Barrier-step correction time for inherited dishing

1. Setting and conventions

Copper lines are inlaid in a low-k dielectric and lined with ruthenium. The copper step is taken to stop on the liner and to leave the lines recessed. The barrier step first clears the liner from the top of the dielectric, then polishes copper and dielectric together. We seek the time at which this second stage cancels the recess, and the fraction of an incoming spread that survives at that time.

Consider one array of lines.

• Heights are measured upward. The copper surface is at z_m, the surface between the lines at z_d.
• Dishing is D = z_d − z_m. D > 0 means recessed copper, D < 0 protruding copper. "Flat" means D = 0 within the array.
• ρ is the area fraction of copper, with 0 < ρ < 1.
• Removal rates are positive when a surface moves down.
• Time t is counted from the moment the liner has left the top of the dielectric. The inherited dishing is D₀ = D(0). Section 10 relates D₀ to the dishing left by the copper step.

2. Premises

P1 (geometry). The wafer is rigid. The array has two level surfaces, with area fractions ρ and 1 − ρ. The trench walls are vertical and the lines are not polished through, so ρ is constant. The liner on the walls is assigned zero area and carries no load.

P2 (removal). Each material obeys Preston's law: rate = K p v, with local pressure p, sliding speed v and a constant K of the material and slurry. The speed is constant and the same on both levels. Let R_m and R_d be the blanket rates of copper and dielectric at the nominal pressure P, both positive. The local rates are then

r_m = R_m p_m/P,  r_d = R_d p_d/P.  (1)

P3 (pad). The pad is a bed of independent linear springs of stiffness κ per unit area. The springs respond instantly and can push but not pull. Over the array the unloaded pad face would lie at a single height z_p. A surface at height z therefore feels p = κ(z − z_p) if z ≥ z_p, and p = 0 otherwise.

P4 (load). The mean pressure on each array is P, whatever its height relative to its neighbours:

ρ p_m + (1 − ρ) p_d = P.  (2)

Once the pad touches, the load rises strictly as z_p is lowered, so (2) fixes z_p at each instant.

3. Pressures on the two levels

Suppose the pad touches both levels. Subtract the two spring laws; z_p drops out:

p_d − p_m = κD.  (3)

Put p_d = p_m + κD into (2). This gives p_m + (1 − ρ)κD = P. Define the length h = P/κ, the mean compression of the pad. Then

p_m = P[1 − (1 − ρ)D/h],  p_d = P[1 + ρD/h].  (4)

Dishing thus moves load from the copper to the dielectric.

Contact with both levels requires p_m ≥ 0 and p_d ≥ 0. By (4) this is the contact range

D₋ ≤ D ≤ D₊,  with D₋ = −h/ρ and D₊ = h/(1 − ρ).  (5)

4. The rate equation

The surfaces move as dz_m/dt = −r_m and dz_d/dt = −r_d. Hence

dD/dt = r_m − r_d.

Insert (1) and (4):

dD/dt = R_m[1 − (1 − ρ)D/h] − R_d[1 + ρD/h].

Collect the terms in D:

dD/dt = (R_m − R_d) − QD/h,  with Q = (1 − ρ)R_m + ρR_d.  (6)

Q is positive. The first term of (6) comes from the difference of blanket rates and does not depend on D. The second comes from the shift of load and acts against a step of either sign. Define

τ = h/Q,  D_f = τ(R_m − R_d) = h(R_m − R_d)/Q.  (7)

Then (6) becomes

dD/dt = (D_f − D)/τ.  (8)

D_f is the step at which both levels are removed at the same rate. It is negative, a protrusion of the copper, if and only if R_d > R_m.

D_f lies inside the contact range. From (5) and (7), over a common denominator,

D₊ − D_f = hR_d/[(1 − ρ)Q] > 0,
D_f − D₋ = hR_m/(ρQ) > 0.  (9)

5. Solution

Take D₀ in the contact range. By P1 to P4, τ and D_f are constant. Multiply (8) by exp(t/τ) and bring all terms to one side:

d/dt [(D − D_f) exp(t/τ)] = 0.

The bracket keeps its initial value D₀ − D_f. Therefore

D(t) = D_f + (D₀ − D_f) exp(−t/τ).  (10)

Equivalently,

D(t) = D₀ exp(−t/τ) + D_f [1 − exp(−t/τ)].  (11)

The two weights in (11) are non-negative and add to one. So D(t) lies between D₀ and D_f, and it approaches D_f monotonically. Both end values lie in the contact range, D₀ by premise and D_f by (9). The pad thus stays on both levels, and (10) holds for all t ≥ 0.

6. Time to flatness

Let 0 < D₀ ≤ D₊.

Case D_f ≥ 0. The first term of (11) is positive and the second is non-negative. D stays positive at every finite time, and the array does not become flat.

Case D_f < 0. D falls monotonically from a positive value toward a negative one, so it crosses zero once. Write

ΔR = R_d − R_m > 0,  a = |D_f| = τΔR.

Setting D = 0 in (10) gives

0 = −a + (D₀ + a) exp(−t/τ),

that is,

exp(t/τ) = 1 + D₀/a.

Take the logarithm:

t_flat = τ ln(1 + D₀/|D_f|).  (12)

This is the correction time. For t < t_flat the copper is still dished; for t > t_flat it protrudes.

Flatness is a crossing and not a state of rest. Setting D = 0 in (8) gives

dD/dt = D_f/τ = −ΔR at t = t_flat.  (13)

A stop that is late by δt therefore leaves D = −ΔR δt, to first order in δt. The slope (13) contains neither κ nor ρ, because on a flat array both levels feel the pressure P.

Since ln(1 + x) < x for x > 0, (12) gives the bound

t_flat < τD₀/a = D₀/ΔR.  (14)

The right side is the time that the rate difference would need without any shift of load. It is the limit of (12) for τ → ∞ at fixed ΔR, that is, for κ → 0.

7. Incoming variation

Take a set of arrays with the same τ and D_f and the same starting time, but with different inherited dishing D₀ + δD₀, all within the contact range. D₀ is now the nominal value. All arrays are polished for the same time.

Write (10) for one array and for the nominal array, and subtract. D_f cancels:

δD(t) = δD₀ exp(−t/τ).  (15)

Equation (10) is linear in D₀, so (15) does not require δD₀ to be small. Stop at the t_flat of the nominal array. By (12),

δD(t_flat) = f δD₀,  f = 1/(1 + D₀/|D_f|).  (16)

Each deviation is multiplied by the same factor f, with 0 < f < 1. The range and the standard deviation are multiplied by f, the variance by f². If the nominal D₀ is the mean of the set, the mean final dishing is zero.

Equations (12) and (16) combine to

t_flat = τ ln(1/f).  (17)

At fixed τ and D₀, a larger |D_f| shortens the correction but lets more of the spread through. Each halving of f costs a further time τ ln 2.

A prescribed f fixes the selectivity S = R_d/R_m. Solving (16) for a gives a = D₀f/(1 − f). Dividing numerator and denominator of (7) by R_m gives a = h(S − 1)/(1 − ρ + ρS). This is linear in S after clearing the denominator, and

S = [h + (1 − ρ)a]/(h − ρa),  provided a < h/ρ.  (18)

Stopping window. Let the inherited values fill the interval from D₀ − s to D₀ + s, inside (0, D₊]. Demand |D| ≤ ε for all of them, with 0 < ε < a and ε < D₀ + s. By (15) the arrays keep their order. The deepest must have come down to +ε, and the shallowest must not have passed −ε. Solving (10) for these two events gives

t_early = τ ln[(D₀ + s + a)/(a + ε)],
t_late = τ ln[(D₀ − s + a)/(a − ε)].  (19)

A common stopping time exists if and only if t_early ≤ t_late, that is,

(D₀ + a + s)(a − ε) ≤ (D₀ + a − s)(a + ε).

Expand both sides. The terms (D₀ + a)a and −sε cancel, leaving sa ≤ (D₀ + a)ε, or

f s ≤ ε.  (20)

When (20) holds, t_flat lies in the window, because at that time |D| ≤ fs for the whole set.

8. Arrays outside the set of section 7

Different copper fraction. Take arrays that differ in ρ but start the second stage at the same moment. At fixed D₀, h and blanket rates, ρ enters t_flat through τ alone. Put x = D₀/(τΔR), so that t_flat = τ ln(1 + x) and ∂x/∂τ = −x/τ. Then

∂t_flat/∂τ = ln(1 + x) − x/(1 + x) ≡ φ(x).

Here φ(0) = 0 and dφ/dx = x/(1 + x)² > 0, so φ is positive for x > 0. Next, ∂Q/∂ρ = ΔR gives ∂τ/∂ρ = −τΔR/Q = −a/Q. By the chain rule,

∂t_flat/∂ρ = −(a/Q) φ(x) < 0.  (21)

For equal inherited dishing, the denser array becomes flat first. By (13), an array whose own flatness time is later than the stop by δt_flat retains D = ΔR δt_flat, to first order. Add this to (16). For the same starting time of the second stage, the residual at the nominal stop is, to first order in δD₀ and δρ,

δD = f δD₀ − (aΔR/Q) φ(x) δρ.  (22)

The second term is created by the barrier step itself and is present even if all arrays inherit the same dishing.

Deeper dishing. If D₀ > D₊, the pad does not reach the copper. Then p_m = 0, and (2) gives p_d = P/(1 − ρ). The step falls at the constant rate R_d/(1 − ρ) until it reaches D₊. From there (12) applies with D₊ in place of D₀:

t_flat = (1 − ρ)(D₀ − D₊)/R_d + τ ln(1 + D₊/a).  (23)

A change δD₀ now shifts t_flat by (1 − ρ)δD₀/R_d. By (13) the first-order transfer factor is (1 − ρ)ΔR/R_d. By (9) this equals 1/(1 + D₊/a), the value of f at D₀ = D₊. The factor thus stops falling once the inherited dishing exceeds D₊.

9. Material removed

Return to D₀ in the contact range. Let L_d and L_m be the thicknesses of dielectric and copper removed since t = 0. By (1) and (4),

L_d = R_d t + (ρR_d/h) ∫₀ᵗ D dt′.

Equation (8) says D = D_f − τ dD/dt, so the integral equals D_f t + τ(D₀ − D). From (7), 1 + ρD_f/h = R_m/Q and τ/h = 1/Q. Hence

L_d = U t + w(D₀ − D),  with U = R_m R_d/Q and w = ρR_d/Q.  (24)

By the definition of Q, 0 < w < 1. The definition of D gives D − D₀ = L_m − L_d, so

L_m = U t − (1 − w)(D₀ − D).  (25)

U is the common removal rate of the two levels at D = D_f. At flatness,

L_d = U t_flat + wD₀,  L_m = U t_flat − (1 − w)D₀.  (26)

Now take the set of section 7, with equal initial dielectric heights and equal trench bottoms. At the common stop, D₀ − D deviates from its nominal value by (1 − f)δD₀. By (24) the dielectric height deviates by

δz_d = −w(1 − f)δD₀.

With z_m = z_d − D and (16), the copper height deviates by

δz_m = −[w + (1 − w)f] δD₀.  (27)

The factor in brackets lies between f and 1, and it exceeds w. The spread in copper thickness is therefore reduced less than the spread in dishing: part of the inherited recess has become a lowering of the whole array.

10. The liner stage

Let the copper step leave a dishing D_in within the contact range, measured from the top of a liner of thickness b. The liner obeys P2 with blanket rate R_b > 0. The copper rate is R_m throughout the barrier step.

While the liner covers the dielectric, sections 3 to 5 and equation (24) hold with R_b in place of R_d and D_in in place of D₀. Mark the resulting constants with the index 1: Q₁, τ₁, D_f1, U₁, w₁. The liner is cleared after a time t_b, when the thickness removed between the lines equals b:

U₁t_b + w₁(D_in − D_f1)(1 − f₁) = b,  with f₁ = exp(−t_b/τ₁).  (28)

The left side starts at zero, rises at the rate R_b p_d/P and grows without bound, so the root is unique. D is continuous at clearing, which gives

D₀ = D_f1 + (D_in − D_f1) f₁.  (29)

The barrier step lasts t_b + t_flat in all.

A deviation δD_in changes both the step and the clearing time. To first order, for δD_in > 0:

• At the nominal t_b, continued liner polishing would change the step by f₁δD_in and the thickness removed by δL = w₁(1 − f₁)δD_in.
• The liner therefore clears early, by δL/(R_b p_d/P).
• During that interval the upper level falls at R_d p_d/P instead of R_b p_d/P, while the copper rate is continuous. This lowers the step by a further (R_d/R_b − 1)δL.

For δD_in < 0 the liner clears late and each sign reverses. In both cases the deviation to be used in (16) is

δD₀ = g δD_in,  g = f₁ − (R_d/R_b − 1) w₁(1 − f₁).  (30)

The first-order transfer factor of the whole barrier step, at fixed total time, is f g.

11. Numerical illustration

Take a model array of ruthenium-lined copper in a low-k dielectric. All the following parameters are assumed, and the results are those of the model.

• Pressure P = 10 kPa; pad stiffness κ = 0.2 kPa/nm.
• Copper fraction ρ = 0.6; liner thickness b = 3 nm.
• Blanket rates: copper R_m = 0.7 nm/s, dielectric R_d = 1.0 nm/s, ruthenium R_b = 0.5 nm/s.
• Dishing after the copper step D_in = 25 nm.

Contact. The mean pad compression is h = 50 nm. By (5) the contact range runs from −83.3 nm to 125 nm, and it contains D_in.

Liner stage. Here τ₁ = 86.2 s, D_f1 = 17.2 nm, U₁ = 0.603 nm/s and w₁ = 0.517. The root of (28) is t_b = 4.62 s, with f₁ = 0.948. By (29) the dielectric stage inherits D₀ = 24.6 nm.

Correction time. Equations (6) and (7) give Q = 0.880 nm/s, τ = 56.8 s and D_f = −17.0 nm. D_f is negative, so flatness is reached. With D₀/|D_f| = 1.44, equation (12) gives

t_flat = 50.7 s.

The bound (14) is 82.0 s. The whole barrier step lasts 55.4 s. By (26) the correction removes 57.1 nm of dielectric and 32.5 nm of copper.

Variation. Equation (16) gives

f = 0.409.

An inherited spread of ±5 nm in D₀ ends as ±2.05 nm of dishing. By (27), with w = 0.682, it ends as ±4.06 nm of copper thickness. A tolerance ε = 3 nm satisfies (20), and the window (19) runs from t = 48.0 s to t = 54.5 s. By (22), an array that starts the second stage at the nominal moment, with the nominal D₀ and a copper fraction higher by 0.1 ends with a protrusion of 0.176 nm, to first order.

Arrays with different inherited dishing draw together as they fall, but they pass through flatness and continue toward the protrusion D_f, so all lie within ±ε only between t_early and t_late. The curves are (10) for the nominal D₀ = 24.6 nm and for D₀ ± s with s = 5 nm, all at ρ = 0.6, τ = 56.8 s and D_f = −17.0 nm. The window opens when the deepest array comes down to +3 nm and closes when the shallowest reaches −3 nm.

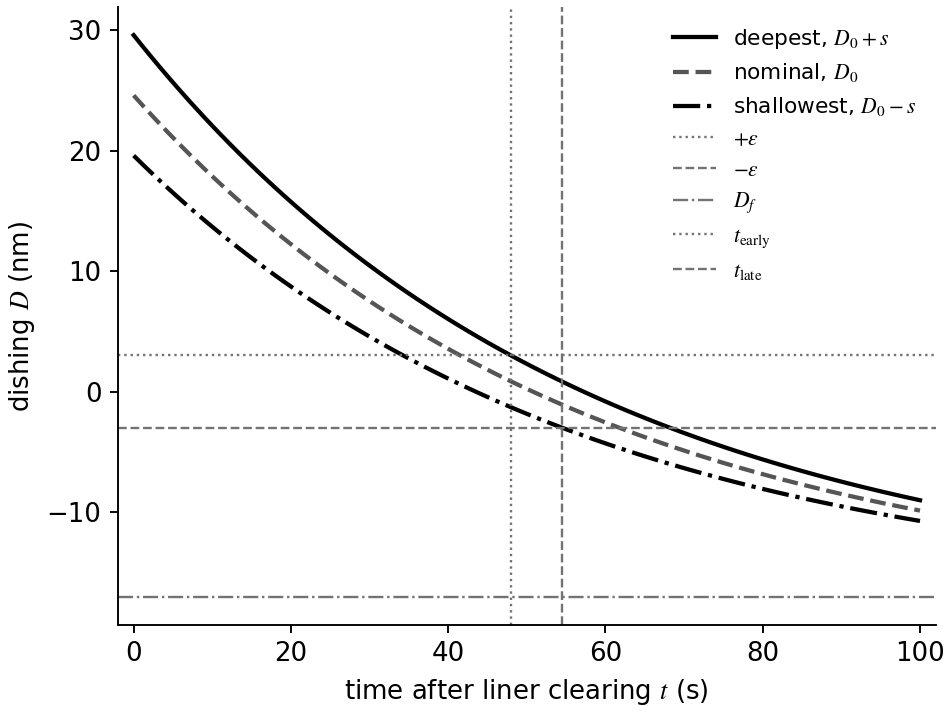

Whole step. Equation (30) gives g = 0.921, so f g = 0.377. If the spread of ±5 nm is placed on D_in instead, the first-order residual is ±1.88 nm. Solving (28) and (29) separately for the two extreme arrays gives clearing times of 4.84 s for the shallowest and 4.42 s for the deepest. Following each by (10) to the common stop, the first ends with a protrusion of 1.88 nm and the second with a dishing of 1.88 nm.